# Oxygen-vacancy enrichment in SiO₂ at coexistence with silicon

## Statement

Let $x_\mathrm{Si}$ be the fraction of oxygen sites that are vacant in SiO₂ equilibrated with silicon. Let $x_\mathrm{gas}$ be the fraction in SiO₂ equilibrated with O₂ at pressure $p$ and at the same temperature $T$. For dilute neutral vacancies the enrichment factor is

$$
\eta\equiv\frac{x_\mathrm{Si}}{x_\mathrm{gas}}=\left(\frac{p}{p_\mathrm{eq}}\right)^{1/2},
\qquad
kT\ln\frac{p_\mathrm{eq}}{p_0}=\Delta G_f .
\tag{1}
$$

Here $k$ is the Boltzmann constant, $p_0$ is the standard pressure, and $\Delta G_f$ is the standard Gibbs energy of the reaction Si + O₂ → SiO₂ per formula unit at temperature $T$. For $p>p_\mathrm{eq}$ the oxide equilibrated with silicon holds more vacancies. The two fractions belong to two different equilibrium states: one film cannot be in equilibrium with both the silicon and the gas unless $p=p_\mathrm{eq}$.

The result holds under the following premises.

1. The phases are pure silicon, the oxide and ideal O₂ gas, at a common temperature. The Gibbs energies of the solids do not depend on pressure or stress.
2. All oxygen sites of the oxide are equivalent. Neutral, non-interacting oxygen vacancies are its sole defects, and their site fraction satisfies $x\ll1$.
3. A vacuum anneal is modelled by a closed outer surface, at which the film neither gains nor loses matter. The anneal lasts until the film is in equilibrium with the silicon substrate.

## Chemical potentials and setting

Take an oxide with $N$ silicon atoms, $2N$ oxygen sites and $n$ vacancies. It contains $N_\mathrm{O}=2N-n$ oxygen atoms, and $x=n/2N$. Let $g_\mathrm{ox}$ be the Gibbs energy of the perfect oxide per formula unit, and let $g_v$ be the change in the Gibbs energy of the oxide when the atom on one specified oxygen site is taken away. Counting the arrangements of the vacancies with Stirling's formula gives

$$
G=Ng_\mathrm{ox}+ng_v+2NkT\,[\,x\ln x+(1-x)\ln(1-x)\,].
\tag{2}
$$

Differentiation with respect to $N_\mathrm{O}$ at fixed $N$, and with respect to $N$ at fixed $N_\mathrm{O}$, gives the chemical potentials per atom in the oxide:

$$
\mu_\mathrm{O}=-g_v-kT\ln\frac{x}{1-x},
\qquad
\mu_\mathrm{Si}=g_\mathrm{ox}+2g_v+2kT\ln x .
\tag{3}
$$

They satisfy $\mu_\mathrm{Si}+2\mu_\mathrm{O}=g_\mathrm{ox}+2kT\ln(1-x)$. For $x\ll1$ the terms in $\ln(1-x)$ are dropped, which leaves

$$
x=\exp\left(-\frac{g_v+\mu_\mathrm{O}}{kT}\right),
\qquad
\mu_\mathrm{Si}+2\mu_\mathrm{O}=g_\mathrm{ox}.
\tag{4}
$$

Pure silicon has the Gibbs energy $g_\mathrm{Si}$ per atom. The gas has the chemical potential $\mu_{\mathrm{O}_2}=\mu^\circ+kT\ln(p/p_0)$ per molecule, where $\mu^\circ$ is its standard value at $T$. The two standard reaction energies needed below are

$$
\Delta G_f=g_\mathrm{ox}-g_\mathrm{Si}-\mu^\circ,
\qquad
G_v=g_v+\tfrac12\mu^\circ .
\tag{5}
$$

The second belongs to the reaction $\mathrm{O_O}\to\mathrm{V_O}+\tfrac12\mathrm{O_2}$, in which $\mathrm{O_O}$ is an occupied oxygen site and $\mathrm{V_O}$ a vacant one. With $N_s$ oxygen sites per unit volume, the vacancy concentration is $c=N_sx$.

The setting is a film of thickness $L$ = 10 nm on silicon, annealed in vacuum at 900 °C, where $kT$ = 0.101 eV. It is compared with oxide equilibrated with oxygen at $p$ = 10⁻⁶ atm, and the standard pressure is $p_0$ = 1 atm. The model oxide has three assumed parameters at this temperature: $\Delta G_f$ = −7.3 eV, $G_v$ = 5.0 eV and $N_s$ = 4.4 × 10²² cm⁻³. All numerical results that depend on them are results for this model.

## A wrong attempt

**The following argument is wrong, and so is its answer.** It tries to find $\eta$ by starting with the film on silicon under oxygen and then removing the gas.

**Line W1.** The film touches the silicon below and the oxygen above. Take the whole film to be in equilibrium with both, so that a single value of $\mu_\mathrm{O}$ satisfies the conditions set by the two neighbours.

**Line W2.** Equilibrium with the gas requires $2\mu_\mathrm{O}=\mu^\circ+kT\ln(p/p_0)$. Equations (4) and (5) then give

$$
x=\left(\frac{p_0}{p}\right)^{1/2}e^{-G_v/kT}.
$$

**Line W3.** Equilibrium with the substrate requires $\mu_\mathrm{Si}=g_\mathrm{Si}$. By equation (4), the same oxygen potential therefore obeys $2\mu_\mathrm{O}=g_\mathrm{ox}-g_\mathrm{Si}$.

**Line W4.** The vacuum anneal removes the gas and leaves the silicon, so W3 stays in force. Its right-hand side contains no pressure. Hence $\mu_\mathrm{O}$ keeps the value it had in W2, and so does $x$.

**Wrong answer.** The vacuum anneal produces no enrichment, $\eta=1$, and the annealed film contains 1.46 × 10⁴ vacancies per cm³.

## The symptom

The wrong answer makes the final state depend on a gas that is no longer present. Started from $p$ = 10⁻⁶ atm, the argument gives the vacuum-annealed film a concentration of 1.46 × 10⁴ cm⁻³. Started from $p_0$, the same argument gives 14.6 cm⁻³. Both numbers are supposed to describe the same oxide in equilibrium with the same silicon at the same temperature, and by W3 and equation (4) that state has a single vacancy concentration.

The contradiction can be located by equating the two expressions for $2\mu_\mathrm{O}$ in W2 and W3. With equation (5), they require

$$
kT\ln\frac{p}{p_0}=\Delta G_f .
\tag{6}
$$

The left side is set by the choice of pressure, whereas the right side is fixed by the temperature. In the setting the left side is −1.40 eV and the right side is −7.3 eV, so equation (6) is false.

The difference between the two sides is the affinity of oxidation,

$$
A\equiv g_\mathrm{Si}+\mu_{\mathrm{O}_2}-g_\mathrm{ox}
=kT\ln\frac{p}{p_0}-\Delta G_f
=kT\ln\frac{p}{p_\mathrm{eq}} .
\tag{7}
$$

It is the amount by which the total Gibbs energy falls when one silicon atom and one O₂ molecule become one formula unit of oxide. In the setting $A$ = 5.90 eV, or 58.4 times $kT$. A state whose Gibbs energy can be lowered by growing more oxide is not an equilibrium state.

## The faulty line

The fault is in **W1**. Equation (3) shows that, at fixed temperature, both chemical potentials of the oxide are functions of the single variable $x$. Equilibrium with the gas fixes $\mu_\mathrm{O}$ and thereby $x$. Equilibrium with silicon fixes $\mu_\mathrm{Si}$ and thereby $x$ again. Imposing both gives two equations for one unknown, and in the dilute limit their compatibility condition is equation (6), that is, $p=p_\mathrm{eq}$.

The Gibbs phase rule gives the same count. Two components, silicon and oxygen, distributed over three phases leave $2-3+2=1$ degree of freedom. Choosing the temperature uses it up, so the oxygen pressure of three-phase equilibrium cannot be chosen as well.

Lines W2 and W3 are each correct for an oxide in equilibrium with the one neighbour that the line names. Line W4 goes wrong because it relies on W1 to identify their two different values of $\mu_\mathrm{O}$.

## The mended derivation

### Oxide in equilibrium with the gas

Impose the gas condition and leave $\mu_\mathrm{Si}$ free. Then $\mu_\mathrm{O}^\mathrm{gas}=\tfrac12\mu^\circ+\tfrac12kT\ln(p/p_0)$, and equations (4) and (5) give

$$
x_\mathrm{gas}=\left(\frac{p_0}{p}\right)^{1/2}\exp\left(-\frac{G_v}{kT}\right).
\tag{8}
$$

The silicon potential in this oxide follows from equation (4) as $\mu_\mathrm{Si}=g_\mathrm{ox}-\mu_{\mathrm{O}_2}=g_\mathrm{Si}-A$. It lies below that of pure silicon by the affinity.

### Oxide in equilibrium with silicon

Impose $\mu_\mathrm{Si}=g_\mathrm{Si}$ and leave $\mu_\mathrm{O}$ free. By premise 3 this is the state of the vacuum-annealed film. Equations (4) and (5) give

$$
\mu_\mathrm{O}^\mathrm{Si}=\tfrac12(g_\mathrm{ox}-g_\mathrm{Si})
=\tfrac12\mu^\circ+\tfrac12\Delta G_f
=\tfrac12\mu^\circ+\tfrac12kT\ln\frac{p_\mathrm{eq}}{p_0}.
\tag{9}
$$

The silicon thus sets the same oxygen potential as a gas at pressure $p_\mathrm{eq}$ would. Substitution in equation (4) yields

$$
x_\mathrm{Si}=\exp\left(-\frac{G_v+\tfrac12\Delta G_f}{kT}\right)
=\left(\frac{p_0}{p_\mathrm{eq}}\right)^{1/2}\exp\left(-\frac{G_v}{kT}\right).
\tag{10}
$$

The energy $G_v+\tfrac12\Delta G_f$ belongs to the reaction $\mathrm{O_O}+\tfrac12\mathrm{Si}\to\mathrm{V_O}+\tfrac12\mathrm{SiO_2}$. The oxygen atom that leaves its site forms half a formula unit of new oxide, which accounts for the factor $\tfrac12$ in front of $\Delta G_f$.

### The ratio

Dividing equation (10) by equation (8) cancels $G_v$:

$$
\eta=\exp\left(\frac{\mu_\mathrm{O}^\mathrm{gas}-\mu_\mathrm{O}^\mathrm{Si}}{kT}\right)
=\exp\left(\frac{A}{2kT}\right)
=\left(\frac{p}{p_\mathrm{eq}}\right)^{1/2}.
\tag{11}
$$

This proves equation (1). The effect of the dilute limit follows from equation (3). Its second member gives equation (10) unchanged, and its first member replaces $x_\mathrm{gas}$ on the left of equation (8) by $x_\mathrm{gas}/(1-x_\mathrm{gas})$. Keeping these terms multiplies the right side of equation (11) by $1/(1-x_\mathrm{gas})$, which in the setting differs from unity by 3.3 × 10⁻¹⁹.

### A film that touches both

For a film between silicon and oxygen, replace W1 by local equilibrium at each face. Let $z$ run from the silicon interface at $z=0$ to the outer surface at $z=L$, so that $c(0)=c_\mathrm{Si}=N_sx_\mathrm{Si}$ and $c(L)=c_\mathrm{gas}=N_sx_\mathrm{gas}$. As further premises, let oxygen move by vacancy diffusion alone, with a constant diffusion coefficient $D$, and let no vacancies be created or destroyed inside the film.

In the stationary state, Fick's law makes the vacancy flux $J=-D\,dc/dz$ independent of $z$. Therefore

$$
c(z)=c_\mathrm{Si}-(c_\mathrm{Si}-c_\mathrm{gas})\frac{z}{L},
\qquad
J=\frac{D\,(c_\mathrm{Si}-c_\mathrm{gas})}{L}.
\tag{12}
$$

Applied locally, equation (4) gives $\mu_\mathrm{O}(z)=\mu_\mathrm{O}^\mathrm{Si}+kT\ln[c_\mathrm{Si}/c(z)]$. The oxygen potential rises across the film by $kT\ln\eta=A/2$, the difference that W1 set to zero.

For $p>p_\mathrm{eq}$ the flux is positive: vacancies are created at the interface and filled at the outer surface. Each one that crosses the film carries one oxygen atom to the silicon, so to leading order in $x$ the film grows at the rate $dL/dt=J/N_s$. The diffusion time $L^2/D$ divided by the growth time $L/(dL/dt)$ equals $x_\mathrm{Si}-x_\mathrm{gas}$. This ratio is small by premise 2, which justifies using a stationary profile at each thickness.

The mean of the profile (12) is $(c_\mathrm{Si}+c_\mathrm{gas})/2$. In this transport model $\eta$ is the ratio between the concentrations at the two faces, while the vacuum-annealed concentration exceeds the film mean by the factor $2\eta/(1+\eta)$, which is less than 2. Closing the outer surface replaces the condition at $z=L$ by $J=0$. The stationary profile is then uniform at $c_\mathrm{Si}$, in agreement with equation (10).

## Size of the error

With the assumed $\Delta G_f$, the coexistence pressure at 900 °C is $p_\mathrm{eq}$ = 4.36 × 10⁻³² atm. The table compares the two answers for the vacuum-annealed model film.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Oxygen potential $\mu_\mathrm{O}-\tfrac12\mu^\circ$ (eV) | −0.698 | −3.65 |
| Vacancy formation Gibbs energy $g_v+\mu_\mathrm{O}$ (eV) | 4.30 | 1.35 |
| Vacant fraction of oxygen sites | 3.31 × 10⁻¹⁹ | 1.59 × 10⁻⁶ |
| Concentration $c$ (cm⁻³) | 1.46 × 10⁴ | 6.98 × 10¹⁶ |
| Vacancies per unit area $cL$ (cm⁻²) | 0.0146 | 6.98 × 10¹⁰ |
| Enrichment $\eta$ over oxide equilibrated with the gas | 1 | 4.79 × 10¹² |

Both site fractions satisfy the premise $x\ll1$. The wrong attempt overestimates the formation Gibbs energy by $A/2$ = 2.95 eV. It therefore underestimates the vacancy concentration by the factor $\eta$ = 4.79 × 10¹², or by 12.7 orders of magnitude.

By equation (11), this factor is independent of $G_v$, $N_s$ and $L$, so among the assumed parameters it depends on $\Delta G_f$ alone. Making $\Delta G_f$ more negative by 0.1 eV multiplies it by 1.64. Lowering the comparison pressure to 10⁻¹² atm reduces it to 4.79 × 10⁹, and it reaches unity at $p=p_\mathrm{eq}$, where the affinity vanishes and line W1 becomes true.

That pressure is the only crossing of the two equilibrium concentrations, plotted against $p$ for the model oxide at 900 °C: $c_\mathrm{gas}$ falls as $p^{-1/2}$, while $c_\mathrm{Si}$ stays at 6.98 × 10¹⁶ cm⁻³. The wrong attempt puts the vacuum-annealed film on the sloping line, whereas it belongs on the horizontal one. The vertical gap between them on the logarithmic axis gives $\eta$ and widens to 12.7 orders of magnitude at $p$ = 10⁻⁶ atm.

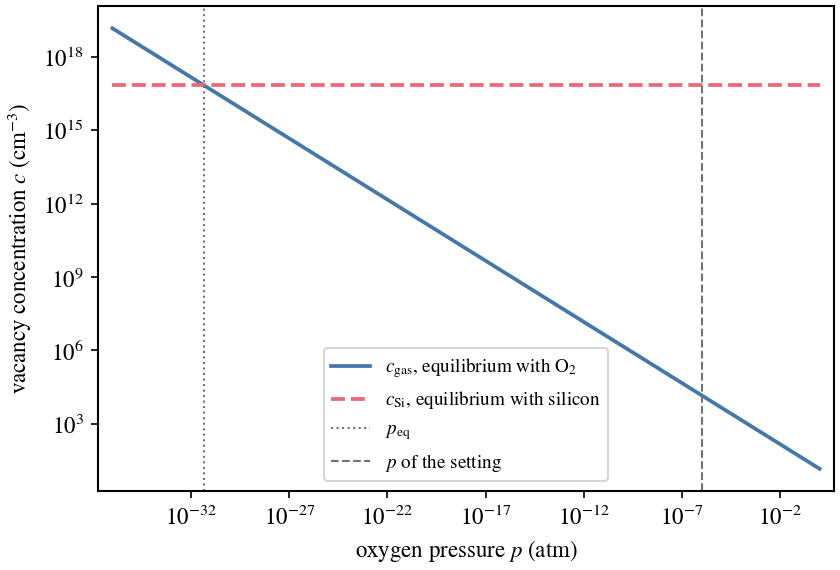

